Dear colleague,

Suppose that gallium enters silicon through an oxide mask of thickness $d=500$ nm, at $1100\,^\circ$C and for a time $t=3600$ s, and that you change one thing. In which direction, and by how much, do the concentration just inside the silicon, the dose in the silicon and the junction depth move? I shall answer for a doubling of the oxide thickness, of the diffusivity in the oxide, of the time, of the segregation coefficient and of the diffusivity in the silicon, and then for a hotter furnace. Each answer is first predicted from the form of the two-layer solution and then calculated by summing it.

\section*{The model and its solution}

The oxide occupies $-d<x<0$ and the silicon $x>0$. Both are free of gallium at $t=0$, and from then on the concentration in the oxide at its outer face is held at $C_0$. I assume constant diffusivities $D_{\rm ox}$ and $D_{\rm Si}$, an oxide of fixed thickness, no trapping or drift, and an interface that is in local equilibrium and stores no gallium. Each layer then obeys $\partial_tC=D\,\partial_x^2C$ with its own $D$, and at $x=0$
\begin{equation}
C_{\rm Si}=kC_{\rm ox},\qquad D_{\rm ox}\,\partial_xC_{\rm ox}=D_{\rm Si}\,\partial_xC_{\rm Si}.
\end{equation}
The segregation coefficient $k$ is thus the ratio of silicon to oxide concentration.

Take the Laplace transform in time, with variable $s$, and put $q=\sqrt{s/D_{\rm ox}}$. The transforms that satisfy both interface conditions and vanish deep in the silicon are
\begin{equation}
\tilde C_{\rm Si}=Ae^{-x\sqrt{s/D_{\rm Si}}},\qquad
\tilde C_{\rm ox}=\frac Ak(\cosh qx-b\sinh qx),\qquad
b=k\sqrt{\frac{D_{\rm Si}}{D_{\rm ox}}}.
\end{equation}
The outer condition $\tilde C_{\rm ox}(-d)=C_0/s$ fixes $A=kC_0/[s(\cosh qd+b\sinh qd)]$. For $y>0$ the geometric series gives
\begin{equation}\label{geo}
\frac1{\cosh y+b\sinh y}=\frac2{1+b}\sum_{n=0}^\infty r^ne^{-(2n+1)y},\qquad r=\frac{b-1}{b+1}.
\end{equation}
Since $|r|<1$, we may invert term by term, using the fact that $e^{-a\sqrt s}/s$ is the transform of $\mathrm{erfc}(a/2\sqrt t)$ for $a\ge0$. The result is
\begin{equation}\label{series}
C_{\rm Si}(x,t)=\frac{2kC_0}{1+b}\sum_{n=0}^\infty r^n\,
\mathrm{erfc}\left[\frac{(2n+1)d}{2\sqrt{D_{\rm ox}t}}+\frac x{2\sqrt{D_{\rm Si}t}}\right].
\end{equation}

From here on I take $b>1$, which holds in every case below. The numbers $w_n=2r^n/(1+b)=(1-r)r^n$ are then positive and add up to one, so the series is an average. Write $\langle f_n\rangle=\sum_nw_nf_n$ and
\begin{equation}
u=\frac d{2\sqrt{D_{\rm ox}t}},\qquad u_n=(2n+1)u,\qquad L=2\sqrt{D_{\rm Si}t},\qquad z=\frac xL .
\end{equation}
The profile is $C_{\rm Si}=kC_0\langle\mathrm{erfc}(u_n+z)\rangle$. The interface concentration $C_s=C_{\rm Si}(0,t)$ and the dose $Q=\int_0^\infty C_{\rm Si}\,dx$ are
\begin{equation}\label{obs}
C_s=kC_0\langle\mathrm{erfc}\,u_n\rangle,\qquad Q=kC_0L\,\langle\mathrm{ierfc}\,u_n\rangle,
\end{equation}
where $\mathrm{ierfc}\,y=\int_y^\infty\mathrm{erfc}\,v\,dv=e^{-y^2}/\sqrt\pi-y\,\mathrm{erfc}\,y$. I define the junction depth $x_j=Lz_j$ as the depth at which the gallium concentration equals a uniform background doping $N_B<C_s$:
\begin{equation}\label{junc}
\langle\mathrm{erfc}(u_n+z_j)\rangle=\frac{N_B}{kC_0}.
\end{equation}

For the reference run I take the assumed parameters $D_{\rm ox}=5 \times 10^{-11}$ cm$^2$/s, $D_{\rm Si}=2 \times 10^{-12}$ cm$^2$/s, $k=20$, $C_0=10^{17}$ cm$^{-3}$ and $N_B=10^{15}$ cm$^{-3}$. Every number below belongs to this model and is no measured property of gallium. The parameters give $b=4$, $r=0.600$, $u=0.0589$ and $L=1.70\,\mu$m, and the sums give
\begin{equation}
C_s=1.51 \times 10^{18}\ \mathrm{cm}^{-3},\qquad Q=1.30 \times 10^{14}\ \mathrm{cm}^{-2},\qquad x_j=3.90\ \mu\mathrm m .
\end{equation}
With this small $u$, successive error functions fall slowly. The first term supplies $49$ per cent of $C_s$, and seven terms are needed to come within one per cent of the sum. Our reasoning must therefore deal with the whole series.

\section*{Three rules for the sign}

Let $f_n$ stand for $\mathrm{erfc}(u_n+z)$ or for $\mathrm{ierfc}\,u_n$. Both are positive and decrease with $n$.

The first rule is that $\langle f_n\rangle$ falls when $u$ grows at fixed $b$ and $z$, because every term falls. For the same reason the profile falls with depth. A change that raises the profile at every depth therefore raises $C_s$, $Q$ and $x_j$ together.

The second rule is that $\langle f_n\rangle$ falls when $b$ grows at fixed $u$ and $z$. Summation by parts gives
\begin{equation}
\langle f_n\rangle=f_0-\sum_{n=1}^\infty r^n(f_{n-1}-f_n),
\end{equation}
in which every difference is positive and $r$ increases with $b$.

The third rule is that the product $b\langle f_n\rangle$ nevertheless rises with $b$. Since $b(1-r)=1+r$,
\begin{equation}
b\langle f_n\rangle=(1+r)\sum_{n=0}^\infty r^nf_n ,
\end{equation}
and every term on the right increases with $r$. The average thus falls more slowly than $1/b$.

\section*{An estimate for the size}

Equation \eqref{geo} averages an exponential in closed form, so I replace each error function by an exponential that touches it. The logarithmic slope
\begin{equation}
\kappa(y)=-\frac{d}{dy}\ln\mathrm{erfc}\,y=\frac{2e^{-y^2}}{\sqrt\pi\,\mathrm{erfc}\,y}
=\left[\int_0^\infty e^{-v^2-2yv}\,dv\right]^{-1}
\end{equation}
increases with $y$, as the last form shows. Hence $\ln\mathrm{erfc}\,y$ is concave and lies below its tangent at any point $y_0$:
\begin{equation}\label{tan}
\mathrm{erfc}\,y\le e^{-\kappa(y_0)(y-y_0)}\,\mathrm{erfc}\,y_0 .
\end{equation}
The corresponding slope of $\mathrm{ierfc}$ is $\mathrm{erfc}\,y/\int_0^\infty\mathrm{erfc}(y+v)\,dv$. It too increases, because $\mathrm{erfc}(y+v)/\mathrm{erfc}\,y$ decreases with $y$, and the tangent at zero gives $\mathrm{ierfc}\,y\le e^{-\sqrt\pi\,y}/\sqrt\pi$. For any positive $\kappa$,
\begin{equation}\label{mean}
\langle e^{-\kappa u_n}\rangle=\frac1{\cosh\kappa u+b\sinh\kappa u}\le\frac1{1+\kappa\lambda},\qquad
\lambda=bu=\frac{kd}{2D_{\rm ox}}\sqrt{\frac{D_{\rm Si}}t}.
\end{equation}

To see what $\lambda$ measures, write the steady flux through the oxide as $D_{\rm ox}(C_0-C_s/k)/d=D_{\rm Si}(kC_0-C_s)/\ell$, with $\ell=kdD_{\rm Si}/D_{\rm ox}$. The oxide resists a steady flux as much as a silicon layer of thickness $\ell$ would, and $\lambda=\ell/L$ compares this thickness with the diffusion length. In the reference run $\ell=0.400\,\mu$m and $\lambda=0.236$.

For $C_s$ take the tangent at $y_0=0$, where $\kappa=2/\sqrt\pi$. For the junction take it at $y_0=\zeta$, defined by $\mathrm{erfc}\,\zeta=N_B/kC_0$, and write $\kappa_j=\kappa(\zeta)$; the depth $L\zeta$ is the limit of $x_j$ as $d\to0$. Inserting the tangents and \eqref{mean} in \eqref{obs} and \eqref{junc} gives
\begin{equation}\label{est}
C_s\le\frac{kC_0}{1+2\lambda/\sqrt\pi},\qquad
Q\le\frac{kC_0L}{\sqrt\pi\,(1+\sqrt\pi\,\lambda)},\qquad
x_j\le L\left[\zeta-\frac{\ln(1+\kappa_j\lambda)}{\kappa_j}\right].
\end{equation}
Here $\zeta=2.46$ and $\kappa_j=5.28$, and the three bounds exceed the reference values by $4.5$, $3.6$ and $0.34$ per cent. I predict the size of a response from the ratio of these expressions after and before the change. A ratio of two upper bounds need not be a bound, so these predictions are estimates, to be compared with the series.

The plot below makes this comparison for a varying oxide thickness, with the other parameters as in the reference run and with $C_s$, $Q$ and $x_j$ divided by their limits for $d\to0$, which are $kC_0$, $kC_0L/\sqrt\pi$ and $L\zeta$. Each bound lies above its series and follows it closely up to the reference thickness of 500 nm, but the bounds on $C_s$ and $Q$ become loose for much thicker oxides. You can also see that a thicker oxide takes the largest fraction from the dose and by far the smallest from the junction depth.

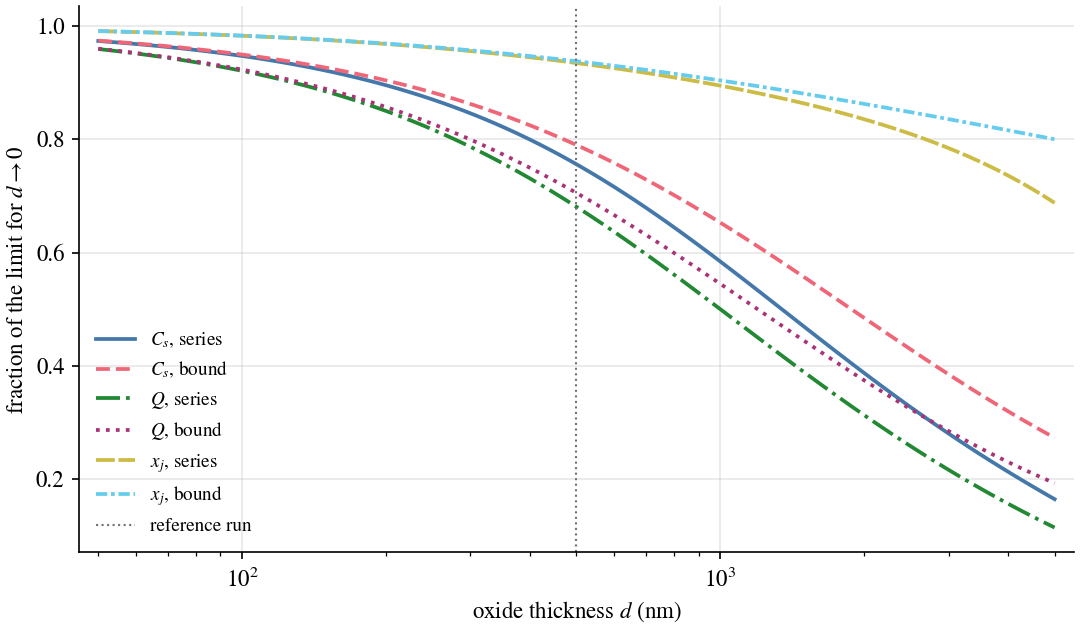

\section*{The predictions}

\emph{Twice the oxide thickness.} This doubles $u$ and leaves $b$ and $L$ alone, so by the first rule all three quantities fall. It also doubles $\lambda$. The denominators in \eqref{est} contain $2\lambda/\sqrt\pi=0.266$ and $\sqrt\pi\,\lambda=0.418$, both smaller than the one to which they are added, so doubling them falls well short of halving $C_s$ or $Q$. I expect $C_s$ to lose $17$ per cent and $Q$ to lose $23$ per cent. The junction feels the oxide through a logarithm and should retreat by $3.6$ per cent.

\emph{Twice the diffusivity in the oxide.} Now $u$ and $b$ are both divided by $\sqrt2$ at fixed $L$. The first and second rules act in the same direction, and the profile rises at every depth. Since $\lambda$ is halved, I expect gains of $12$, $17$ and $2.7$ per cent in $C_s$, $Q$ and $x_j$. No increase of $D_{\rm ox}$ that keeps $b>1$ can lift $C_s$ above $kC_0$, because an average of error functions of positive argument is less than one.

\emph{Twice the time.} Here $b$ is fixed, $u$ is divided by $\sqrt2$ and $L$ is multiplied by $\sqrt2$. By the first rule both averages in \eqref{obs} rise, and so does $z_j$. Thus $C_s$ rises, while $Q$ and $x_j$ grow by more than the factor $\sqrt2$ that $L$ supplies. With $\lambda$ divided by $\sqrt2$, the estimated gains are $6.6$, $55$ and $43$ per cent.

\emph{Twice the segregation coefficient.} The prefactor $kC_0$ doubles, but $b$ doubles too and lowers the average. The third rule settles the competition, since the profile can be written as
\begin{equation}
C_{\rm Si}=C_0\sqrt{D_{\rm ox}/D_{\rm Si}}\;b\,\langle\mathrm{erfc}(u_n+z)\rangle .
\end{equation}
It rises at every depth, and by the second rule it rises by less than a factor of two. In the estimate $\lambda$ doubles, and $\zeta$ and $\kappa_j$ must be recomputed for the halved ratio $N_B/kC_0$. I expect gains of $65$, $54$ and $2.1$ per cent.

\emph{Twice the diffusivity in the silicon.} This multiplies $b$ and $L$ by $\sqrt2$ at fixed $u$. By the second rule $C_s$ falls. The dose, however, is
\begin{equation}\label{dose}
Q=2C_0\sqrt{D_{\rm ox}t}\;b\,\langle\mathrm{ierfc}\,u_n\rangle ,
\end{equation}
which rises by the third rule, though by less than a factor $\sqrt2$. The silicon takes up more gallium while holding less at its surface. The rules leave the sign for $x_j$ open, because $L$ grows while $z_j$ falls, so here the estimate must decide. With $\lambda$ multiplied by $\sqrt2$, it predicts a loss of $8.0$ per cent in $C_s$ and gains of $26$ and $39$ per cent in $Q$ and $x_j$.

\emph{A hotter furnace.} Raise the absolute temperature $T$ by $\Delta T=20$ K. I assume that $k$ and $C_0$ stay fixed and that each diffusivity follows an Arrhenius law, so that it is multiplied by
\begin{equation}
g=\exp\left[\frac E{k_B}\left(\frac1T-\frac1{T+\Delta T}\right)\right],
\end{equation}
with $k_B$ the Boltzmann constant. The assumed activation energies $E_{\rm ox}=4$ eV and $E_{\rm Si}=3.5$ eV give $g_{\rm ox}=1.62$ and $g_{\rm Si}=1.53$. In \eqref{series}, multiplying both diffusivities by one factor is the same as multiplying the time by it. The heating is therefore a lengthening of the time by $g_{\rm Si}$, followed by an increase of $D_{\rm ox}$ by $g_{\rm ox}/g_{\rm Si}>1$, and both steps raise all three quantities. With $L$ multiplied by $\sqrt{g_{\rm Si}}$ and $\lambda$ by $\sqrt{g_{\rm Si}}/g_{\rm ox}$, I expect gains of $5.3$, $33$ and $25$ per cent.

The factor multiplying $\lambda$ exceeds one if $E_{\rm ox}<E_{\rm Si}/2$, and the estimate then predicts that heating lowers $C_s$. To try this I take a second model with the same reference run and an assumed $E_{\rm ox}=1$ eV. It should lose $2.0$ per cent in $C_s$ while gaining $20$ per cent in dose and $23$ per cent in depth.

\section*{The calculation}

For each change I recompute $u$, $b$ and $L$, sum \eqref{obs}, and solve \eqref{junc} for $z_j$. The weights from $n=N$ onward add up to $r^N$, so stopping after $N$ terms omits at most $r^N\mathrm{erfc}\,u_N$ from $C_{\rm Si}/kC_0$. I keep $N=41$ terms; with the largest $r$ and the smallest $u$ that occur, this bound is $3.4 \times 10^{-11}$. The table gives changes from the reference run in per cent, with the predictions in parentheses.

\begin{center}
\begin{tabular}{lccc}
Change & $C_s$ & $Q$ & $x_j$\\ \hline
$d$ doubled & $-22.7\ (-17.4)$ & $-26.6\ (-22.8)$ & $-4.3\ (-3.6)$\\
$D_{\rm ox}$ doubled & $15.1\ (11.7)$ & $19.9\ (17.3)$ & $2.8\ (2.7)$\\
$t$ doubled & $8.5\ (6.6)$ & $57.0\ (54.8)$ & $43.7\ (43.5)$\\
$k$ doubled & $55.4\ (65.3)$ & $48.7\ (54.5)$ & $2.1\ (2.1)$\\
$D_{\rm Si}$ doubled & $-10.4\ (-8.0)$ & $23.9\ (26.0)$ & $39.0\ (39.0)$\\
hotter, first model & $6.9\ (5.3)$ & $34.6\ (33.0)$ & $25.2\ (25.1)$\\
hotter, second model & $-2.5\ (-2.0)$ & $19.9\ (20.3)$ & $23.2\ (23.1)$
\end{tabular}
\end{center}

Every prediction has the right sign and differs from the calculated change by less than a third of that change. The junction depth sorts the doublings into two groups: the three that leave $L$ fixed move it by less than a twentieth, and the two that lengthen $L$ move it by more than a third. To detect a change in the oxide of this model, you should therefore measure the dose, whose relative response to $d$ or $D_{\rm ox}$ is more than five times that of the junction depth.

\section*{Small changes and the reversal with temperature}

For small changes define the sensitivity $S_p(X)=\partial\ln X/\partial\ln p$ of a quantity $X$ to a parameter $p$. Each average in \eqref{obs} depends on two variables, so two exponents describe it: $\alpha=-\partial\ln\langle f_n\rangle/\partial\ln u$ and $\beta=-\partial\ln\langle f_n\rangle/\partial\ln b$. The three rules say that $\alpha>0$ and $0<\beta<1$. Differentiating the terms, and using $\partial\ln w_n/\partial\ln b=b(2n+1-b)/(b^2-1)$ for the weights, gives
\begin{equation}
\alpha_s=\frac{2\langle u_ne^{-u_n^2}\rangle}{\sqrt\pi\,\langle\mathrm{erfc}\,u_n\rangle},\qquad
\alpha_Q=\frac{\langle u_n\mathrm{erfc}\,u_n\rangle}{\langle\mathrm{ierfc}\,u_n\rangle},\qquad
\beta=\frac b{b^2-1}\,\frac{\langle(b-2n-1)f_n\rangle}{\langle f_n\rangle},
\end{equation}
with $f_n=\mathrm{erfc}\,u_n$ for $\beta_s$ and $f_n=\mathrm{ierfc}\,u_n$ for $\beta_Q$. The powers with which each parameter enters $u$, $b$ and the prefactors then give the sensitivities of the reference run.

\begin{center}
\begin{tabular}{lll}
$p$ & $S_p(C_s)$ & $S_p(Q)$\\ \hline
$d$ & $-\alpha_s=-0.276$ & $-\alpha_Q=-0.345$\\
$D_{\rm ox}$ & $(\alpha_s+\beta_s)/2=0.275$ & $(\alpha_Q+\beta_Q)/2=0.341$\\
$t$ & $\alpha_s/2=0.138$ & $(1+\alpha_Q)/2=0.672$\\
$k$ & $1-\beta_s=0.727$ & $1-\beta_Q=0.664$\\
$D_{\rm Si}$ & $-\beta_s/2=-0.137$ & $(1-\beta_Q)/2=0.332$
\end{tabular}
\end{center}

Both diffusivities raise the dose, so heating raises it for any positive activation energies. For the interface concentration, $\partial\ln D/\partial T=E/k_BT^2$ gives
\begin{equation}
\frac{\partial\ln C_s}{\partial T}=\frac{(\alpha_s+\beta_s)E_{\rm ox}-\beta_sE_{\rm Si}}{2k_BT^2}.
\end{equation}
The response changes sign at $E_{\rm ox}/E_{\rm Si}=\beta_s/(\alpha_s+\beta_s)=0.498$, close to the predicted $1/2$.

Had you kept just the first term of \eqref{series}, you would have found $\alpha_s=u\kappa(u)=0.0710$ and $\beta_s=b/(1+b)=0.800$. The sensitivity to thickness would have come out too small by a factor of $3.9$, and the reversal would have been placed at $E_{\rm ox}/E_{\rm Si}=0.919$. For ratios between the two thresholds, the first term predicts that slight heating lowers $C_s$, whereas the series shows that it raises it.

One last prediction needs none of the assumed values. If you double the oxide thickness and quadruple the time, $u$ and $b$ are unchanged and $L$ doubles. By \eqref{obs} and \eqref{junc}, the interface concentration must then stay the same while the dose and the junction depth both double. A departure from this in your wafers would mean that at least one premise of the model does not hold for them.

With best regards